Static Screening and Plasma Frequency of the Relativistic Electron Gas

Conventions and result

An electron gas of uniform density n fills the positive-energy Dirac states up to the Fermi wave number kF at zero temperature. A rigid background neutralises it. Each wave vector carries two spin states, so n = kF³/(3π²). Gaussian units are used, the electron charge is −e, and a₀ = ħ²/(me²). The energy, rest energy included, is

ε(k) = √(m²c⁴ + ħ²c²k²).

Define

β = ħkF/(mc),  η = √(1 + β²).

The chemical potential is then μ = ε(kF) = mc²η, and the Fermi velocity is

vF = (1/ħ) dε/dk at kF = ħc²kF/(mc²η) = cβ/η = ħkF/(mη).

Electrons respond to the total mean field. Exchange, correlation, collisions and the response of the negative-energy states are left out. Fields vary as exp(i q·r − iωt), and the Coulomb gauge is used. The scalar potential φ and the transverse vector potential A obey

(q² + K_L) φ = 4πρ_ext,
(q² − ω²/c² + K_T) A = 4πj_ext/c,

where ρ_ext is the external charge density, j_ext is the transverse external current density, and the kernels K_L and K_T contain the induced charge and current. A static kernel that stays finite as q → 0 means screening. The results to be derived are:

dn/dμ = kF²/(π²ħvF)
K_L(ω = 0, q → 0) = kTF² = 4πe² dn/dμ = 4kFη/(πa₀)
ωp² = 4πne²/(mη)
K_T(ω = 0, q → 0) = 0

The factor η appears in the numerator of kTF² and in the denominator of ωp².

First derivation: the collisionless kinetic equation

Let f(r, p, t) be the occupation of a state with kinetic momentum p = ħk. Its equation of motion is

∂f/∂t + v·∇f − e(E + v×B/c)·∂f/∂p = 0,  v = ∂ε/∂p.

The unperturbed occupation f₀ is a step function of energy, so ∂f₀/∂p = v f₀′ with f₀′ = −δ(ε − μ). The magnetic force drops out at first order because (v×B)·v = 0. The first-order change f₁ therefore satisfies

−i(ω − q·v) f₁ = e(E·v) f₀′,
f₁ = i e (E·v) f₀′/(ω − q·v).

The factor f₀′ confines the response to the Fermi surface. The number of states there, per unit volume and energy, is

N₀ = 2∫ d³k/(2π)³ δ(ε − μ) = (1/π²) kF²/(ħvF).

This equals dn/dμ, since dn/dkF = kF²/π² and dμ/dkF = ħvF.

Longitudinal field. Insert E = −iqφ and write x for the cosine of the angle between v and q, with s = ω/(q vF). Summing f₁ over states gives the induced density

δn = eφN₀ G(s),  G(s) = ½ ∫₋₁¹ dx x/(x − s).

The induced charge density is −eδn. Poisson's equation, q²φ = 4π(ρ_ext − eδn), then gives

K_L = 4πe²N₀ G(s).

For the static limit, switch the field on as exp(γt) with γ > 0. This sets ω = iγ and s = iy, with y = γ/(q vF). The part of the integrand that is odd in x integrates to zero, leaving

G(iy) = ½ ∫₋₁¹ dx x²/(x² + y²) = 1 − y arctan(1/y).

At fixed q, letting γ → 0 gives G → 1. Hence

kTF² = 4πe²N₀ = 4e²kF²/(πħvF).

Substituting vF = ħkF/(mη) turns this into

kTF² = 4me²kFη/(πħ²) = 4kFη/(πa₀).

For the plasma frequency, keep ω fixed and real and let q → 0, so that s grows without bound. For s > 1 the integral is

G(s) = 1 − (s/2) ln[(s + 1)/(s − 1)].

Expanding the integrand in powers of 1/s and integrating term by term gives

G(s) = −1/(3s²) − 1/(5s⁴) − …

A free oscillation has ρ_ext = 0 and φ ≠ 0, which requires q² + K_L = 0. Dividing by q² and taking q → 0,

1 − 4πe²N₀vF²/(3ω²) = 0.

The frequency is therefore

ωp² = 4πe²N₀vF²/3 = 4πe² kF²vF/(3π²ħ) = 4πne² vF/(ħkF) = 4πne²/(mη).

The first equality also gives ωp = kTF vF/√3.

Transverse field. Now E = iωA/c with A perpendicular to q, and

f₁ = −(eω/c)(A·v) f₀′/(ω − q·v).

The induced current is j = −e Σ v f₁, where Σ denotes the sum over states per unit volume. Averaging over the azimuth about q replaces the squared component of v along A by vF²(1 − x²)/2. The result is

j = −(e²N₀vF²/c) T(s) A,  T(s) = ¼ ∫₋₁¹ dx (1 − x²) s/(s − x).

Moving this current to the left side of the field equation gives

K_T = 4πe²N₀vF² T(s)/c² = 3ωp² T(s)/c².

With the same switching, s = iy, the even part of the integrand yields

T(iy) = ¼ ∫₋₁¹ dx (1 − x²) y²/(x² + y²) = (y/2)[(1 + y²) arctan(1/y) − y].

At fixed q and γ → 0 this vanishes, so K_T = 0: the static transverse field is not screened. In the opposite order of limits, q → 0 at fixed ω, the integral gives T → 1/3 and K_T → ωp²/c². The order of limits thus separates the static magnetic response from the response to an oscillating transverse field.

As y decreases, the longitudinal kernel rises towards its full screening value while the transverse kernel falls towards zero. The curves show K_L/kTF² = G(iy) and c²K_T/ωp² = 3T(iy) against y = γ/(q vF) for a field switched on as exp(γt). In these scaled forms both depend on y alone, so the same curves hold at every density.

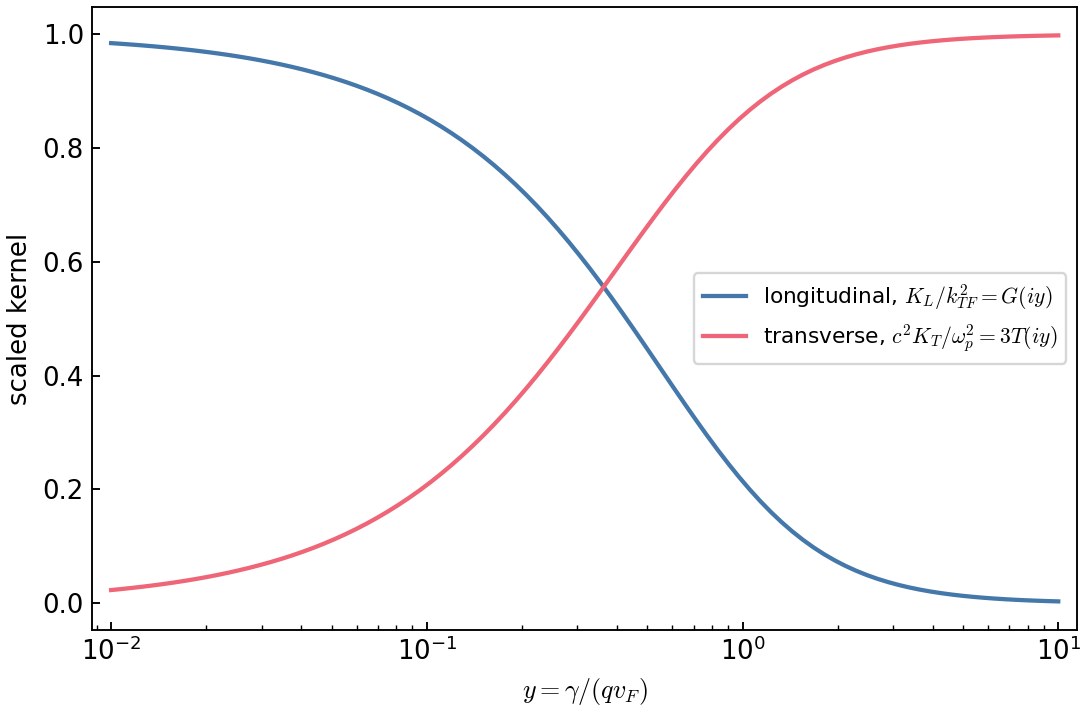

Second derivation: energy functionals and a displaced Fermi sphere

This route uses no kinetic equation and no frequency-dependent response function. Static screening follows from the curvature of an energy density, the plasma frequency from the energy of a displaced Fermi sphere, and the transverse result from a change of variable.

Static longitudinal response. The energy density of the uniform gas is

t(n) = (1/π²) ∫₀^kF dk k² ε(k)
= mc² (mc/ħ)³ [βη(1 + 2β²) − arsinh β]/(8π²).

In the local density approximation a slowly varying gas in a total potential φ has μ fixed throughout, and variation of the energy with respect to n(r) gives

t′(n(r)) − eφ(r) = μ.

By the chain rule,

t′(n) = (dt/dkF)/(dn/dkF) = ε(kF) = mc²η.

A second differentiation, with dη/dβ = β/η and dβ/dn = (ħ/mc) π²/kF², gives

t″(n) = mc² (β/η)(ħ/mc)(π²/kF²) = π²ħcβ/(ηkF²) = π²ħ²/(mηkF).

For a weak potential, t″ δn = eφ. Inserting δn = eφ/t″ in Poisson's equation yields

(q² + 4πe²/t″) φ = 4πρ_ext,

and therefore

kTF² = 4πe²/t″ = 4me²ηkF/(πħ²) = 4kFη/(πa₀).

Since t′ is the chemical potential of the uniform gas, dn/dμ = 1/t″ = ηkF²/(π²ħcβ), which is kF²/(π²ħvF).

Plasma oscillation. Displace the electrons by a longitudinal field u(r, t) of very long wavelength. To first order δn = −n∇·u, so the charge density is en∇·u. Gauss's law, ∇·E = 4πen∇·u, gives for longitudinal fields

E = 4πneu.

Forces due to the density variation are proportional to q²u and vanish as q → 0. Each wave vector then moves at the same rate, ħ dκ/dt = −eE, where κ is the common shift of the Fermi sphere.

The mean energy per electron after the shift is

w(κ) = (1/n) 2∫ d³k/(2π)³ ε(|k + κ|),

integrated over the original sphere. The linear term vanishes by symmetry. Isotropy replaces the second-derivative matrix of ε by one third of its trace, so to second order

w(κ) = w(0) + (κ²/6n) 2∫ d³k/(2π)³ ∇²ε.

The divergence theorem converts the integral into a surface term:

2∫ d³k/(2π)³ ∇²ε = (1/(4π³)) 4πkF² (dε/dk at kF) = (kF²/π²) ħ²kF/(mη) = 3nħ²/(mη).

Hence

w(κ) = w(0) + ħ²κ²/(2mη).

The mass that governs the collective motion is mη. The mean velocity is the gradient of the mean energy,

du/dt = (1/ħ) ∂w/∂κ = ħκ/(mη).

Differentiating once more and inserting the force,

d²u/dt² = −eE/(mη) = −[4πne²/(mη)] u.

This is a harmonic oscillation with ωp² = 4πne²/(mη).

Static transverse response. Let a static transverse A(r) vary slowly. With canonical momentum P, the kinetic momentum of an electron is p = P + eA/c. To zeroth order in gradients of A, the grand potential of an occupation f(r, P) between 0 and 1 is

Ω = ∫ d³r 2∫ d³P/(2πħ)³ f(r, P)[ε(P + eA(r)/c) − μ].

Here ε is written as a function of momentum. The minimum fills every state for which the bracket is negative. At each r, change the variable from P to p. The shift has unit Jacobian, and A disappears from the minimum value of Ω. The density is unchanged, and the induced current is

j = −c δΩ/δA = 0.

The contribution to K_T at order q⁰ is therefore zero. A term in Ω quadratic in the magnetic field B = ∇×A would contribute to K_T at order q² and would leave this limit unchanged.

Jellium at high density

Take jellium with rs = 0.05, where rsa₀ is the radius of a sphere that contains one electron. Then

n = 3/(4πrs³a₀³),  kF = (9π/4)^(1/3)/(rsa₀).

The density is 1.29 × 10²⁸ cm⁻³ and kF = 72.5 Å⁻¹. These give β = 0.280, η = 1.038 and vF/c = 0.270.

The screening length is 1/kTF = 0.0743 Å, compared with 0.0757 Å when η is set to 1. The plasmon energy is ħωp = 4137 eV, compared with 4216 eV when η is set to 1. Relativity multiplies kTF by √η = 1.019 and divides ωp by the same factor. At fixed density the product kTFωp is therefore independent of η.

What each route assumes

Both routes assume a uniform, isotropic, zero-temperature gas with two spin states per wave vector, the positive-energy Dirac spectrum, a rigid background and a mean field without exchange or correlation. Both take the long-wavelength limit.

The first route further assumes that a phase-space occupation obeys the collisionless kinetic equation and that the perturbation is weak. Its static limit uses slow switching at fixed q, and its plasma limit takes q → 0 at fixed ω. One function f₁ then supplies all the kernels.

The second route assumes, for static screening, that the energy density at each point is that of a uniform gas with the local density, and that the density change is small. For the plasma oscillation it assumes a common small shift of all occupied wave vectors and drops forces of order q². For the transverse response it assumes a static A and drops terms in the grand potential that contain gradients of A.